# How the largest junction radius of a boron stripe responds to a change

Dear colleague,

A narrow boron stripe on lightly doped n-type silicon gives a junction that first grows and then shrinks during drive-in. My question to you is this: **if you change one thing in the experiment, in which direction does the junction radius move, and by how much?** I take five changes: the boron dose, the substrate doping, the diffusivity, the surface and the stripe width. For each I first argue, then calculate.

## The result we start from

The stripe is long and uniform along its length, so the problem is two-dimensional. Let $M$ be the number of boron atoms per unit length and $C_B$ the uniform donor concentration of the substrate. The premises are:

- the stripe is a line source, placed at $r=0$ at time zero;
- the diffusivity $D$ is the same everywhere and in all directions, and there is no drift;
- the surface reflects, so no boron leaves the silicon;
- the silicon extends without limit below and beside the stripe.

The junction is the metallurgical one, where the boron concentration $C$ equals $C_B$.

With $s=Dt$, a line source in an unbounded solid gives $\frac{M}{4\pi s}e^{-r^2/4s}$. This is symmetric about the surface plane, so its flux through that plane is zero. Confining the same atoms to one half of the space doubles the concentration:

$$C(r,s)=\frac{M}{2\pi s}\,e^{-r^2/4s}.$$

Integrated over the half-plane, with area element $\pi r\,dr$, this returns $M$. Setting $C=C_B$ gives a semicircle of radius $r_j$:

$$r_j^2=4s\ln\frac{s_0}{s},\qquad s_0=\frac{M}{2\pi C_B}.$$

The junction exists for $0<s<s_0$. The derivative of $r_j^2$ with respect to $s$ is $4[\ln(s_0/s)-1]$, and the second derivative is $-4/s$, which is negative. The single maximum therefore lies at $s=s_0/e$:

$$s_{\max}=\frac{M}{2\pi e\,C_B},\qquad r_{\max}=2\sqrt{s_{\max}}=\sqrt{\frac{2M}{\pi e\,C_B}}.$$

The radius $r_{\max}$ does not contain $D$. The time needed to reach it does: $t_{\max}=s_{\max}/D$.

For our reference case take $M=$ 10⁸ cm⁻¹ and $C_B=$ 10¹⁵ cm⁻³, with an assumed diffusivity $D=$ 5 × 10⁻¹³ cm²/s. Then $r_{\max}=$ 1.53 µm, reached after 1.17 × 10⁴ s. The times below rest on this assumed $D$ and belong to the model.

## Change 1: twice the boron

**Reasoning.** The diffusion equation is linear, so $M$ and $C_B$ enter the junction condition only through $M/C_B$, which has the dimension of an area. Once we have maximised over $s$, no other length is left. Hence $r_{\max}$ must be proportional to $\sqrt{M/C_B}$. More boron means a larger radius, but doubling the dose doubles the area of the p-type cross-section, not its radius. The greater dose also has to be diluted for longer before the junction turns back.

**Calculation.** With $M=$ 2 × 10⁸ cm⁻¹,

$$\frac{r_{\max}'}{r_{\max}}=\sqrt2,\qquad \frac{t_{\max}'}{t_{\max}}=2.$$

The radius rises to 2.16 µm and the time to 2.34 × 10⁴ s.

## Change 2: four times the substrate doping

**Reasoning.** Go back to the original dose and raise $C_B$. The boron profile at any given moment is unchanged, but we now read it at a higher level. That level lies closer to the stripe, so the junction shrinks. The centre also falls to the higher level sooner, so the whole history of the junction is shortened. Since $M/C_B$ falls to one quarter, the radius must fall to one half.

**Calculation.** With $C_B=$ 4 × 10¹⁵ cm⁻³,

$$\frac{r_{\max}'}{r_{\max}}=\frac12,\qquad \frac{t_{\max}'}{t_{\max}}=\frac14.$$

The radius becomes 0.765 µm, reached after 2930 s. An anneal still timed for the old substrate would overshoot: at the old $s_{\max}=s_0/e$ the new limit of existence, $s_0/4$, has already been passed, because $e<4$. You would find no junction at all.

## Change 3: twice the diffusivity

Here the answer depends on what you hold fixed, so I separate two experiments.

### You follow the junction to its maximum

**Reasoning.** $D$ and $t$ enter only as the product $s=Dt$. A larger $D$ runs the same film faster. The largest frame in the film is the same.

**Calculation.** With $D$ raised to an assumed 10⁻¹² cm²/s, $r_{\max}$ stays at 1.53 µm, while $t_{\max}$ is halved to 5850 s.

### You keep the time on the clock

**Reasoning.** Doubling $D$ at fixed $t$ moves you from $s$ to $2s$ on the curve $r_j(s)$. If both points lie before the maximum, the junction grows. If you start beyond the maximum, it shrinks. An anneal of 3600 s belongs to the first kind, since even twice this time is shorter than the reference $t_{\max}$. An anneal of 14400 s belongs to the second.

**Calculation.** Inserting $s$ and $2s$ in the junction formula gives

$$r_j^2(2s)-r_j^2(s)=4s\left[\ln\frac{s_0}{s}-2\ln2\right],\qquad 2s<s_0.$$

The bracket changes sign at $s=s_0/4$, which at the original diffusivity means $t=$ 7960 s. The two anneals lie on opposite sides of this time:

| Anneal time (s) | $r_j$ with original $D$ (µm) | $r_j$ with doubled $D$ (µm) |
|---|---|---|
| 3600 | 1.25 | 1.46 |
| 14400 | 1.51 | 0.759 |

So "faster diffusion gives a larger junction" holds for your short anneal and is reversed for your long one. Neither outcome contradicts the fixed value of $r_{\max}$.

The junction radius $r_j$ is plotted against the anneal time for $D=$ 5 × 10⁻¹³ cm²/s and for the doubled value 10⁻¹² cm²/s, with $M=$ 10⁸ cm⁻¹ and $C_B=$ 10¹⁵ cm⁻³ held fixed. Both curves rise to the same height, but the one for doubled $D$ peaks earlier and falls sooner. They cross at 7960 s, between the two marked anneals.

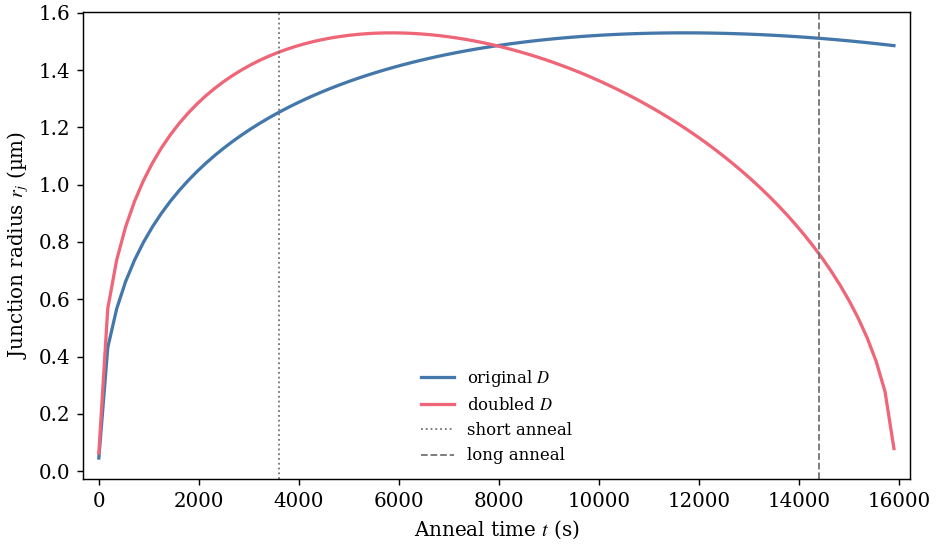

## Change 4: no surface near the stripe

**Reasoning.** Suppose the same line dose is buried in silicon that extends without limit on all sides. The reflecting plane is gone, and by symmetry half the atoms go up and half go down. Each half-space now holds $M/2$. The junction becomes a full circle, with a smaller radius than the semicircle had.

**Calculation.** Replacing $M$ by $M/2$ in the result gives

$$r_{\max}'=\sqrt{\frac{M}{\pi e\,C_B}}=\frac{r_{\max}}{\sqrt2},\qquad t_{\max}'=\frac{t_{\max}}{2}.$$

The radius is 1.08 µm, reached after 5850 s. The largest p-type cross-section has the same area in both geometries:

$$\frac{\pi}{2}\,\frac{2M}{\pi e\,C_B}=\pi\,\frac{M}{\pi e\,C_B}=\frac{M}{e\,C_B}.$$

The surface changes the shape and the timing of the largest p-type region, but not its area.

## Change 5: a wider stripe with the same line dose

**Reasoning.** Restore the reflecting surface and spread the $M$ atoms per unit length evenly over a width $w$. Stop at the reference value $s_{\max}$. The concentration is now the average of line-source profiles shifted sideways by up to $w/2$. What averaging does depends on the curvature of the profile in the sideways direction $x$:

- Directly below the centre, the Gaussian is at its crest in $x$. It is concave there, so averaging lowers $C$ and the junction becomes shallower.
- At the surface, the junction lies at $x^2=4s_{\max}$, beyond the inflection point $x^2=2s_{\max}$. The Gaussian is convex there, so averaging raises $C$ and the junction moves outward.

The semicircle is flattened: less deep, but wider.

**Calculation.** The mean shift is zero and the mean square shift is $w^2/12$. To second order in $w$,

$$C_w=C+\frac{w^2}{24}\,\frac{\partial^2C}{\partial x^2},\qquad \frac{\partial^2C}{\partial x^2}=\left(\frac{x^2}{4s^2}-\frac{1}{2s}\right)C.$$

At $s=s_{\max}$ the bracket is $-1/(2s_{\max})$ below the centre and $+1/(2s_{\max})$ at the surface junction. The concentration is thus multiplied by $1\mp w^2/(48s_{\max})$. Since $\ln(s_0/s_{\max})=1$, the junction condition becomes, to the same order,

$$\frac{r_j^2}{4s_{\max}}=1\mp\frac{w^2}{48s_{\max}}.$$

For the depth $z_j$ and the lateral half-width $x_j$ this means

$$z_j^2=r_{\max}^2-\frac{w^2}{12},\qquad x_j^2=r_{\max}^2+\frac{w^2}{12}.$$

For $w=$ 1000 nm the formulas give a depth of 1.503 µm and a half-width of 1.557 µm. Solving the junction condition with the full average over the stripe, without the expansion, gives 1.503 µm and 1.557 µm. The line-source value between them is 1.530 µm.

## The answers side by side

For the first four changes, with each junction followed to its own maximum:

| Change | Largest radius (µm) | Time to reach it (s) |
|---|---|---|
| Reference | 1.53 | 1.17 × 10⁴ |
| $M$ doubled | 2.16 | 2.34 × 10⁴ |
| $C_B$ times four | 0.765 | 2930 |
| $D$ doubled | 1.53 | 5850 |
| Stripe buried, no surface | 1.08 | 5850 |

In every row the radius equals $2\sqrt{Dt_{\max}}$. If you measure both the largest radius and the time at which it occurs, you therefore obtain the diffusivity without knowing the dose or the substrate doping:

$$D=\frac{r_{\max}^2}{4\,t_{\max}}.$$

The radius tells you about $M/C_B$; the clock tells you about $D$.